# Selection rules of types $a$, $b$ and $c$ from a four-level rotor

## Problem

A rigid molecule in a nondegenerate electronic and vibrational state rotates freely; nuclear spin is left out. Its principal axes $\mathbf e_a,\mathbf e_b,\mathbf e_c$ form a right-handed frame, with moments of inertia $I_a<I_b<I_c$. With angular momentum measured in units of $\hbar$,

$$\frac Hh=AJ_a^2+BJ_b^2+CJ_c^2,\qquad A=\frac{h}{8\pi^2I_a},\quad B=\frac{h}{8\pi^2I_b},\quad C=\frac{h}{8\pi^2I_c},$$

so that $A>B>C$ are frequencies. The permanent dipole moment has fixed components $\mu_g$ along the body axes $g=a,b,c$. Along a laboratory axis $F=X,Y,Z$ its component is

$$\mu_F=\sum_g\mu_g\Phi_{Fg},\qquad \Phi_{Fg}=\mathbf e_F\cdot\mathbf e_g .$$

Radiation is treated in first order in the electric-dipole coupling. The line strength $S$ is the sum of $|\langle f|\mu_F|i\rangle|^2$ over $F$ and over all states $i$ and $f$ of the two levels. A line is of type $g$ if $\mu_g$ carries it.

Levels are labelled $J_{K_aK_c}$. Here $K_a$ is the magnitude of the projection on $a$ that the level reaches in the prolate limit $B\to C$, and $K_c$ is that on $c$ in the oblate limit $B\to A$. Their parities are written e (even) and o (odd), with $K_a$ first.

1. Find the levels with $J\le1$ in closed form.
2. Find all dipole transitions among them, with frequencies and strengths.
3. Derive the selection rules for general $J$ and compare.
4. Show that an $a$-type line can have $\Delta K_a=2$.
5. Evaluate the results for planar model molecules $\mathrm{X_2CO}$.

## 1. The four levels

**Averages.** Let $\langle\cdots\rangle$ be the uniform average over orientations, which also defines the scalar product. It is unchanged when either the laboratory frame or the body frame is rotated. An averaged product of direction cosines is therefore an isotropic tensor in each of its two sets of indices. Such a tensor is zero in rank one, a multiple of the Kronecker symbol in rank two, and a multiple of the Levi-Civita symbol in rank three. With $\varepsilon_{XYZ}=\varepsilon_{abc}=1$,

$$\begin{aligned}\langle\Phi_{Fg}\rangle&=0,\\ \langle\Phi_{Fg}\Phi_{F'g'}\rangle&=\tfrac13\,\delta_{FF'}\delta_{gg'},\\ \langle\Phi_{Fg}\Phi_{F'g'}\Phi_{F''g''}\rangle&=\tfrac16\,\varepsilon_{FF'F''}\,\varepsilon_{gg'g''}.\end{aligned}\tag{1}$$

The factor $1/3$ follows from $\sum_{F,g}\Phi_{Fg}^2=3$. For the factor $1/6$, contract the last line with both Levi-Civita symbols: the left side becomes $6\det\Phi=6$, and the tensor on the right contributes $6\times6$.

**Action of the Hamiltonian.** Turning the body by an angle $\gamma$ about its own axis $a$ gives

$$\begin{aligned}\Phi_{Fa}&\to\Phi_{Fa},\\ \Phi_{Fb}&\to\Phi_{Fb}\cos\gamma+\Phi_{Fc}\sin\gamma,\\ \Phi_{Fc}&\to\Phi_{Fc}\cos\gamma-\Phi_{Fb}\sin\gamma.\end{aligned}\tag{2}$$

Turns about $b$ and $c$ follow by cyclic permutation. The operator $J_a$ generates this turn, so $J_a^2$ acts as $-d^2/d\gamma^2$ at $\gamma=0$. Hence

$$J_g^2\,\Phi_{Fg'}=(1-\delta_{gg'})\,\Phi_{Fg'}.\tag{3}$$

Summing over $g$ gives $\mathbf J^2=2$, so every direction cosine has $J=1$. The constant function has $J=0$. By (1), the ten functions

$$\psi_0=1,\qquad \psi_{Fg}=\sqrt3\,\Phi_{Fg}$$

are orthonormal. A rotor has one state with $J=0$ and nine with $J=1$, so these ten exhaust $J\le1$. By (3) they are eigenfunctions of the full Hamiltonian, and keeping them alone involves no approximation of their energies or of the matrix elements between them.

They are also eigenfunctions of $J_a^2$ and $J_c^2$ for any $A,B,C$, so (3) supplies the labels directly.

| Level | Functions | States | $E/h$ | Parities |
|---|---|---|---|---|
| $0_{00}$ | $1$ | 1 | $0$ | ee |
| $1_{01}$ | $\sqrt3\,\Phi_{Fa}$ | 3 | $B+C$ | eo |
| $1_{11}$ | $\sqrt3\,\Phi_{Fb}$ | 3 | $A+C$ | oo |
| $1_{10}$ | $\sqrt3\,\Phi_{Fc}$ | 3 | $A+B$ | oe |

The rows are in order of increasing energy, and each of the four parity classes occurs once.

## 2. The six lines

The first line of (1) gives $\langle\psi_0|\mu_F|\psi_0\rangle=0$. The second gives

$$\langle\psi_{F'g}|\mu_F|\psi_0\rangle=\frac{\mu_g}{\sqrt3}\,\delta_{FF'}.\tag{4}$$

The third gives

$$\langle\psi_{F'g'}|\mu_F|\psi_{F''g''}\rangle=\frac12\,\varepsilon_{FF'F''}\sum_g\varepsilon_{gg'g''}\,\mu_g.\tag{5}$$

According to (4), the level built on axis $g$ is reached from $0_{00}$ through $\mu_g$. Three index pairs have $F=F'$, so $S=3\times\mu_g^2/3=\mu_g^2$.

According to (5), two levels built on different axes are joined by the dipole component along the third axis $g$. Six index triples have $\varepsilon_{FF'F''}\ne0$, so $S=6\times\mu_g^2/4=\tfrac32\mu_g^2$. For $g'=g''$ the element vanishes.

| Type | Line | Frequency | $S$ | Parities | $\Delta K_a$ | $\Delta K_c$ |
|---|---|---|---|---|---|---|
| $a$ | $1_{01}\leftarrow0_{00}$ | $B+C$ | $\mu_a^2$ | eo ← ee | $0$ | $+1$ |
| $a$ | $1_{10}\leftarrow1_{11}$ | $B-C$ | $\tfrac32\mu_a^2$ | oe ← oo | $0$ | $-1$ |
| $b$ | $1_{11}\leftarrow0_{00}$ | $A+C$ | $\mu_b^2$ | oo ← ee | $+1$ | $+1$ |
| $b$ | $1_{10}\leftarrow1_{01}$ | $A-C$ | $\tfrac32\mu_b^2$ | oe ← eo | $+1$ | $-1$ |
| $c$ | $1_{10}\leftarrow0_{00}$ | $A+B$ | $\mu_c^2$ | oe ← ee | $+1$ | $0$ |
| $c$ | $1_{11}\leftarrow1_{01}$ | $A-B$ | $\tfrac32\mu_c^2$ | oo ← eo | $+1$ | $0$ |

Four levels form six pairs, and each pair is joined by one dipole component. Each component produces two lines, at the sum and at the difference of the rotational constants of the other two axes.

## 3. The general rule

**Symmetry of the levels.** The turns by $\pi$ about the body axes, $C_2^a$, $C_2^b$ and $C_2^c$, form with the identity the group $D_2$. Each reverses two components of $\mathbf J$ and leaves every $J_g^2$ unchanged, so it commutes with $H$ for any $A,B,C$. The eigenfunctions can therefore be chosen with characters $\chi_a,\chi_b,\chi_c=\pm1$. Since $C_2^b=C_2^aC_2^c$, they obey $\chi_b=\chi_a\chi_c$.

A character cannot change continuously, so a level keeps its characters while $B$ moves between $C$ and $A$. At $B=C$ the eigenfunction is a combination of states with $J_a=\pm K_a$, on which $C_2^a=e^{i\pi J_a}$ has the value $(-1)^{K_a}$. The same argument at $B=A$ applies to $C_2^c$. Thus

$$\chi_a=(-1)^{K_a},\qquad\chi_b=(-1)^{K_a+K_c},\qquad\chi_c=(-1)^{K_c}.\tag{6}$$

The class ee is the totally symmetric species $\mathrm A$. The classes eo, oo and oe are the species $\mathrm B_a$, $\mathrm B_b$ and $\mathrm B_c$, where the subscript names the axis whose turn has character $+1$.

**Symmetry of the operator.** Setting $\gamma=\pi$ in (2) and its cyclic permutations shows that $\Phi_{Fg}$ is even under $C_2^g$ and odd under the other two turns. It belongs to $\mathrm B_g$.

**Selection rule.** The orientational average is invariant under each turn. Hence $\langle f|\Phi_{Fg}|i\rangle$ vanishes unless the characters of its three factors multiply to $+1$. By (6), this requires

$$(-1)^{\Delta K_a}=\chi_a(\mathrm B_g),\qquad(-1)^{\Delta K_c}=\chi_c(\mathrm B_g).$$

In addition, $\mu_F$ is a component of a laboratory vector. The Wigner–Eckart theorem then requires $\Delta J=0,\pm1$ and excludes $J=0\leftrightarrow0$. Subject to this condition, the rules are as follows.

| Component | $(\chi_a,\chi_b,\chi_c)$ of $\Phi_{Fg}$ | $\Delta K_a$ | $\Delta K_c$ | Allowed pairings |
|---|---|---|---|---|
| $\mu_a$ | $(+,-,-)$ | even | odd | ee ↔ eo, oe ↔ oo |
| $\mu_b$ | $(-,+,-)$ | odd | odd | ee ↔ oo, eo ↔ oe |
| $\mu_c$ | $(-,-,+)$ | odd | even | ee ↔ oe, eo ↔ oo |

Two levels of the same class are joined by no component.

**Comparison.** The six lines of the model are these six pairings, each occurring once and with the same component. Equation (4) realises the product $\mathrm A\times\mathrm B_g=\mathrm B_g$. The symbol $\varepsilon_{gg'g''}$ in (5) realises $\mathrm B_a\times\mathrm B_b=\mathrm B_c$ and its permutations.

The symmetry argument gives necessary conditions. The model adds that each allowed pairing has a line of nonzero strength when the corresponding $\mu_g$ is nonzero, so no pairing can be struck from the table. Since each level belongs to one of four species, fewer than four levels cannot display all six pairings: the model is the smallest that does.

## 4. The line with $\Delta K_a=2$

For $J\le1$ neither label can change by more than 1, so this part needs $J=2$. Write $n_g=\Phi_{Zg}$. These are the components of a unit vector distributed uniformly over the sphere, with $\langle n_g^4\rangle=1/5$ and $\langle n_g^2n_{g'}^2\rangle=\langle n_g^4\rangle/3$ for $g\ne g'$. The functions

$$u=\frac{\sqrt5}{2}\,(3n_a^2-1),\qquad v=\frac{\sqrt3\,\sqrt5}{2}\,(n_b^2-n_c^2)$$

are orthonormal, belong to class ee, and have zero angular momentum about $Z$. From (2),

$$J_a^2n_a^2=0,\qquad J_a^2n_b^2=-J_a^2n_c^2=2(n_b^2-n_c^2),$$

together with the cyclic permutations. It follows that both functions have $\mathbf J^2=6$ and that $H$ maps their span into itself, with the matrix

$$\frac Hh=\begin{pmatrix}3(B+C)&\sqrt3\,(B-C)\\ \sqrt3\,(B-C)&3(B+C)+2\Lambda\end{pmatrix},\qquad\Lambda=(A-B)+(A-C).$$

The lower eigenfunction is $u\cos\beta-v\sin\beta$ and the upper one is $u\sin\beta+v\cos\beta$, where

$$\tan2\beta=\frac{\sqrt3\,(B-C)}{\Lambda},\qquad0<\beta<\frac\pi6.\tag{7}$$

In the prolate limit $\beta\to0$, and they become $u$ with $K_a=0$ and $v$ with $K_a=2$. In the oblate limit $\beta\to\pi/6$, and they become proportional to $n_a^2-n_b^2$ with $K_c=2$ and to $3n_c^2-1$ with $K_c=0$. The lower level is therefore $2_{02}$ and the upper level is $2_{20}$.

Starting from the state $\psi_{Za}$ of $1_{01}$, the averages give

$$\langle u|\mu_Z|\psi_{Za}\rangle=\frac{2\mu_a}{\sqrt3\,\sqrt5},\qquad\langle v|\mu_Z|\psi_{Za}\rangle=0.$$

Both lines go from $J=1$ to $J=2$. By the Wigner–Eckart theorem, the same factor converts their squared matrix elements into line strengths, so

$$\frac{S(2_{20}\leftarrow1_{01})}{S(2_{02}\leftarrow1_{01})}=\tan^2\beta.\tag{8}$$

The line $2_{20}\leftarrow1_{01}$ has $\Delta K_a=2$ and $\Delta K_c=-1$, and its strength is nonzero for $B>C$ and $\mu_a\ne0$. The $a$-type condition "$\Delta K_a$ even" therefore cannot be narrowed to $\Delta K_a=0$.

## 5. Planar model molecules

Model H has X = H and stands for formaldehyde. Model F has X = F and stands for a carbonyl fluoride molecule in an etching plasma. Their shapes, bond lengths, angles and dipole moments are assumed, and the results are those of the models.

Place the molecule in the $yz$ plane, with carbon at the origin and oxygen at $z=r_{\mathrm O}$. The X atoms lie at $y=\pm r_{\mathrm X}\sin(\theta/2)$, $z=-r_{\mathrm X}\cos(\theta/2)$, where $\theta$ is the XCX angle. With total mass $M$, the moments about the centre of mass are

$$\begin{aligned}I_z&=2r_{\mathrm X}^2m_{\mathrm X}\sin^2\frac\theta2,\\ I_y&=r_{\mathrm O}^2m_{\mathrm O}+2r_{\mathrm X}^2m_{\mathrm X}\cos^2\frac\theta2-\frac1M\Big(r_{\mathrm O}m_{\mathrm O}-2r_{\mathrm X}m_{\mathrm X}\cos\frac\theta2\Big)^2,\\ I_x&=I_y+I_z.\end{aligned}$$

The mirror planes $xz$ and $yz$ make these the principal moments and force the dipole, of magnitude $\mu$, to lie along $z$. The largest moment is $I_x$, so $x$ is the $c$ axis. If $I_z<I_y$, then $z$ is the $a$ axis, $\mu_b=\mu_c=0$, and the spectrum is purely of type $a$.

For a line of frequency $\nu$ whose upper level has $J=1$, and hence three states, the Einstein rate of spontaneous emission in vacuum is

$$\Gamma=\frac{(2\pi\nu)^3}{3\pi\varepsilon_0\hbar c_0^3}\,\frac S3,$$

where $\varepsilon_0$ is the vacuum permittivity and $c_0$ the speed of light. Both models use the given masses $m_{\mathrm C}$ = 12 amu and $m_{\mathrm O}$ = 15.995 amu and an assumed length $r_{\mathrm O}$ = 1.2 Å.

| Quantity | Model H | Model F |
|---|---|---|
| $m_{\mathrm X}$ (amu), given | 1.008 | 18.998 |
| $r_{\mathrm X}$ (Å), assumed | 1.1 | 1.3 |
| $\theta$ (degrees), assumed | 120 | 108 |
| $\mu$ (debye), assumed | 2 | 1 |
| $I_z$ (amu Å²) | 1.830 | 42.03 |
| $I_y$ (amu Å²) | 12.74 | 43.75 |
| $A$ (GHz) | 276.24 | 12.02 |
| $B$ (GHz) | 39.66 | 11.55 |
| $C$ (GHz) | 34.68 | 5.89 |
| $E(1_{11})/h$ (GHz) | 310.91 | 17.92 |
| $E(1_{10})/h$ (GHz) | 315.89 | 23.58 |
| $1_{01}$–$0_{00}$: $\nu$ (GHz) | 74.33 | 17.44 |
| $1_{01}$–$0_{00}$: $S$ (debye²) | 4 | 1 |
| $1_{01}$–$0_{00}$: $\Gamma$ (s⁻¹) | 6.37 × 10⁻⁶ | 2.06 × 10⁻⁸ |
| $1_{10}$–$1_{11}$: $\nu$ (GHz) | 4.98 | 5.66 |
| $1_{10}$–$1_{11}$: $S$ (debye²) | 6 | 1.50 |
| $1_{10}$–$1_{11}$: $\Gamma$ (s⁻¹) | 2.87 × 10⁻⁹ | 1.06 × 10⁻⁹ |
| $\beta$ from (7) (rad) | 0.00902 | 0.489 |
| Strength ratio (8) | 8.13 × 10⁻⁵ | 0.283 |

Both models have $I_z<I_y$ and are purely of type $a$. Two of the six lines remain, and the four levels fall into the unconnected pairs $\{0_{00},1_{01}\}$ and $\{1_{11},1_{10}\}$. The level $1_{11}$ lies above both $0_{00}$ and $1_{01}$ but radiates to neither, because those lines require $\mu_b$ and $\mu_c$ respectively. By part 3 this separation holds for all $J$: no $a$-type line joins a level of even $K_a$ to one of odd $K_a$.

The two models obey the same selection rule, while the relative strength of the $\Delta K_a=2$ line depends on the rotational constants and is larger in model F.

The strength ratio (8) depends on these constants only through the asymmetry $\xi=(B-C)/(A-C)$, since (7) reads $\tan2\beta=\sqrt3\,\xi/(2-\xi)$. Plotted against $\xi$ on logarithmic axes, it grows as $3\xi^2/16$ near the prolate limit $\xi=0$ and rises to $1/3$ in the oblate limit $\xi=1$. Model H, at $\xi$ = 0.0206, is nearly prolate and has a ratio of only 8.13 × 10⁻⁵, whereas model F, at $\xi$ = 0.923, is nearly oblate and reaches 0.283.

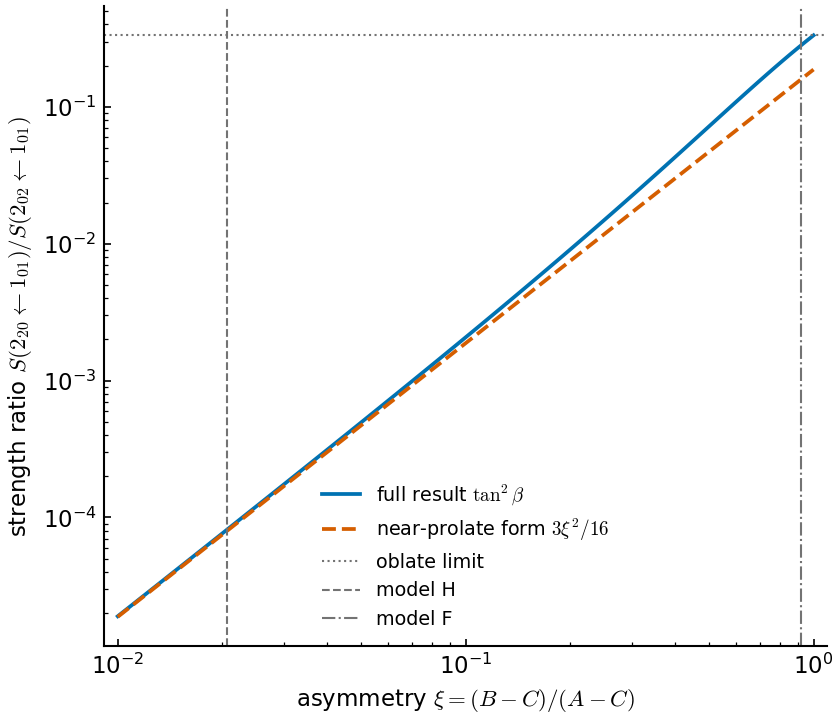

The type depends on the order of the moments as well as on the direction of the dipole. Opening the angle of model F to an assumed 120° gives $I_z$ = 48.16 amu Å² and $I_y$ = 38.63 amu Å². Now $I_z>I_y$, so the dipole lies along $b$. The two $a$-type lines are replaced by the $b$-type lines $1_{11}\leftarrow0_{00}$ at 18.91 GHz and $1_{10}\leftarrow1_{01}$ at 7.26 GHz.